## Bloch-Grüneisen-Ziman resistivity from two Fermi points and one phonon energy

**General statement.** Let $w$ be a phonon energy, $v_k$ the velocity component along the current, $\varepsilon_k$ the electron energy measured from the chemical potential, $N=\sum_k\delta(\varepsilon_k)$ the density of states per spin, and $\langle v^2\rangle$ the average of $v_k^2$ over the Fermi surface. The transport Eliashberg function is

$$\alpha^2F_{\rm tr}(w)=\frac1N\sum_{kk'}|g_{kk'}|^2\,\frac{(v_k-v_{k'})^2}{2\langle v^2\rangle}\,\delta(\varepsilon_k)\,\delta(\varepsilon_{k'})\,\delta(w-w_{kk'}).$$

With phonons in equilibrium, and with electronic densities of states, velocities and couplings that are constant over energies of order $k_BT$ and $w$ around the chemical potential, the lowest variational solution of the Boltzmann equation gives

$$\frac1{\tau_{\rm tr}}=\frac{4\pi k_BT}{\hbar}\int_0^\infty\frac{dw}{w}\,\alpha^2F_{\rm tr}(w)\left[\frac{x}{\sinh x}\right]^2,\qquad x=\frac{w}{2k_BT}.\tag{1}$$

Define $\lambda_{\rm tr}=2\int dw\,\alpha^2F_{\rm tr}/w$. The model below yields (1) in closed form and, for equal couplings within and between its two Fermi points, can also be solved without the variational restriction.

**Model.** A metal conducts along one axis. Its Fermi surface consists of two points $s=\pm1$ with velocities $sv$, each with density of states $N/2$ per spin. $N$ and $v$ are independent of energy. Every transition exchanges a phonon of energy $w_0$. The squared coupling is $g_s^2$ within a point and $g_o^2>0$ between opposite points. The velocity weight is 0 for the first process and $(2v)^2/2v^2=2$ for the second, so

$$\alpha^2F_{\rm tr}(w)=Ng_o^2\,\delta(w-w_0),\qquad \lambda_{\rm tr}=\frac{2Ng_o^2}{w_0}.$$

**Boltzmann equation.** Under a force $K$, write the distribution as $f-f'\,K s v\,t(\varepsilon)$, where $f$ is the Fermi function and $f'=df/d\varepsilon$. With the Bose function $n=n(w_0)$, the golden rule gives the factors $B_+=n+f(\varepsilon+w_0)$ for absorption and $B_-=n+1-f(\varepsilon-w_0)$ for emission. The linearised equation is $Ct=1$, with

$$(Ct)(\varepsilon)=\frac{\pi N}{\hbar}\sum_{\sigma=\pm}B_\sigma(\varepsilon)\left[(g_s^2+g_o^2)\,t(\varepsilon)-(g_s^2-g_o^2)\,t(\varepsilon+\sigma w_0)\right].$$

Detailed balance, $f'(\varepsilon)B_+(\varepsilon)=f'(\varepsilon+w_0)B_-(\varepsilon+w_0)$, makes $C$ symmetric under the weight $-f'$. With $t_1=t(\varepsilon)$ and $t_2=t(\varepsilon+w_0)$,

$$\int d\varepsilon\,(-f')\,t\,Ct=\frac{\pi N}{\hbar}\int d\varepsilon\,(-f')B_+\left[g_s^2(t_1-t_2)^2+g_o^2(t_1+t_2)^2\right]\ge0.$$

Hence $Q[t]=\int d\varepsilon\,(-f')(2t-t\,Ct)$ is largest at the solution of $Ct=1$, where it equals the transport time $\tau=\int d\varepsilon\,(-f')\,t$.

**Lowest variational solution.** Take $t$ constant. The coupling $g_s$ cancels, and maximising $Q$ gives

$$\frac1{\tau_{\rm tr}}=\frac{\pi\lambda_{\rm tr}w_0}{\hbar}\int d\varepsilon\,(-f')(B_++B_-).$$

With $y=\varepsilon/k_BT$ and, from here on, $x=w_0/2k_BT$,

$$B_++B_-=\coth x\,\frac{1+\cosh y}{\cosh y+\cosh2x},\qquad -f'\,d\varepsilon=\frac{dy}{2(1+\cosh y)}.$$

The integral equals $x/\sinh^2x$. Since $w_0=2xk_BT$,

$$\frac1{\tau_{\rm tr}}=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}\,\frac{x^2}{\sinh^2x}.\tag{2}$$

This is (1) evaluated with the model's $\alpha^2F_{\rm tr}$.

**Unrestricted solution.** Set $g_s=g_o$. The term containing $t(\varepsilon\pm w_0)$ vanishes, so $1/t=(\pi\lambda_{\rm tr}w_0/\hbar)(B_++B_-)$. Averaging $t$ with $-f'$ gives

$$\tau_B=\frac{\hbar\tanh x}{\pi\lambda_{\rm tr}w_0}\left(1+\tfrac23\sinh^2x\right),\qquad \frac{\tau_B}{\tau_{\rm tr}}=\frac{2x}{\sinh2x}\left(1+\tfrac23\sinh^2x\right).$$

The ratio is at least 1 because $\tau_B$ is the unrestricted maximum of $Q$. It behaves as $1+4x^4/45$ for small $x$ and as $2x/3$ for large $x$.

**Resistivity.** Summing the current over both spins in volume $V$ gives $\rho=1/(\epsilon_0\omega_p^2\tau)$, with $\epsilon_0\omega_p^2=2e^2Nv^2/V$. For a model metal, assume $w_0=$ 20 meV, $\lambda_{\rm tr}=$ 0.5 and $\hbar\omega_p=$ 7 eV, with $g_s=g_o$. In the table, $\rho_{\rm tr}$ uses $\tau_{\rm tr}$ and $\rho_B$ uses $\tau_B$.

The variational $\rho_{\rm tr}$ lies above the unrestricted $\rho_B$, by a factor that grows on cooling, while the two curves merge on warming. Both are plotted against temperature on logarithmic axes, with $w_0=$ 20 meV, $\lambda_{\rm tr}=$ 0.5 and $\hbar\omega_p=$ 7 eV held fixed.

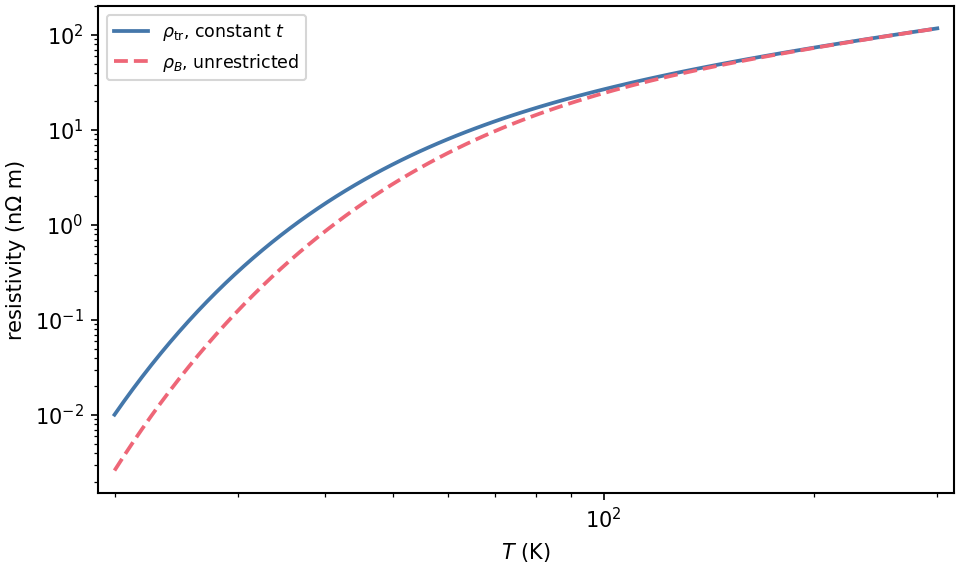

| $T$ (K) | $x$ | $\rho_{\rm tr}$ (nΩ m) | $\rho_B$ (nΩ m) | $\rho_{\rm tr}/\rho_B$ |
|---|---|---|---|---|
| 50 | 2.32 | 4.35 | 2.71 | 1.6072 |
| 100 | 1.16 | 26.7 | 24.4 | 1.0955 |
| 300 | 0.387 | 117 | 117 | 1.0019 |

**Comparison with the general statement.**

*High temperature.* Expanding $x^2/\sinh^2x=1-x^2/3+\dots$ in (1), for a spectrum of bounded support, gives

$$\frac1{\tau_{\rm tr}}\to\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}\left[1-\frac{\langle w^2\rangle_{\rm tr}}{12(k_BT)^2}\right],\qquad \langle w^2\rangle_{\rm tr}=\frac2{\lambda_{\rm tr}}\int dw\,w\,\alpha^2F_{\rm tr}(w).$$

In the model $\langle w^2\rangle_{\rm tr}=w_0^2$. Because $\tau_B/\tau_{\rm tr}$ departs from 1 first at order $x^4$, the unrestricted solution has the same two terms. At 300 K the bracket is 0.9501, while $x^2/\sinh^2x$ is 0.9516.

*Low temperature.* A single phonon energy freezes out: (2) tends to $(8\pi\lambda_{\rm tr}k_BT/\hbar)\,x^2e^{-2x}$. For several phonon energies the operators $C$ add, and so do the rates obtained with constant $t$. Replacing $\lambda_{\rm tr}w_0/2$ by $\alpha^2F_{\rm tr}(w)\,dw$ in (2) and integrating restores (1). If $\alpha^2F_{\rm tr}=Aw^4$ up to an energy far above $k_BT$, the substitution $w=2k_BTx$ gives

$$\frac1{\tau_{\rm tr}}\to\frac{64\pi A(k_BT)^5}{\hbar}\int_0^\infty\frac{x^5\,dx}{\sinh^2x}=\frac{480\pi\,\zeta(5)\,A}{\hbar}(k_BT)^5.$$

The $T^5$ law therefore comes from $\alpha^2F_{\rm tr}\propto w^4$, with each phonon energy contributing the thermal factor found in the two-point model.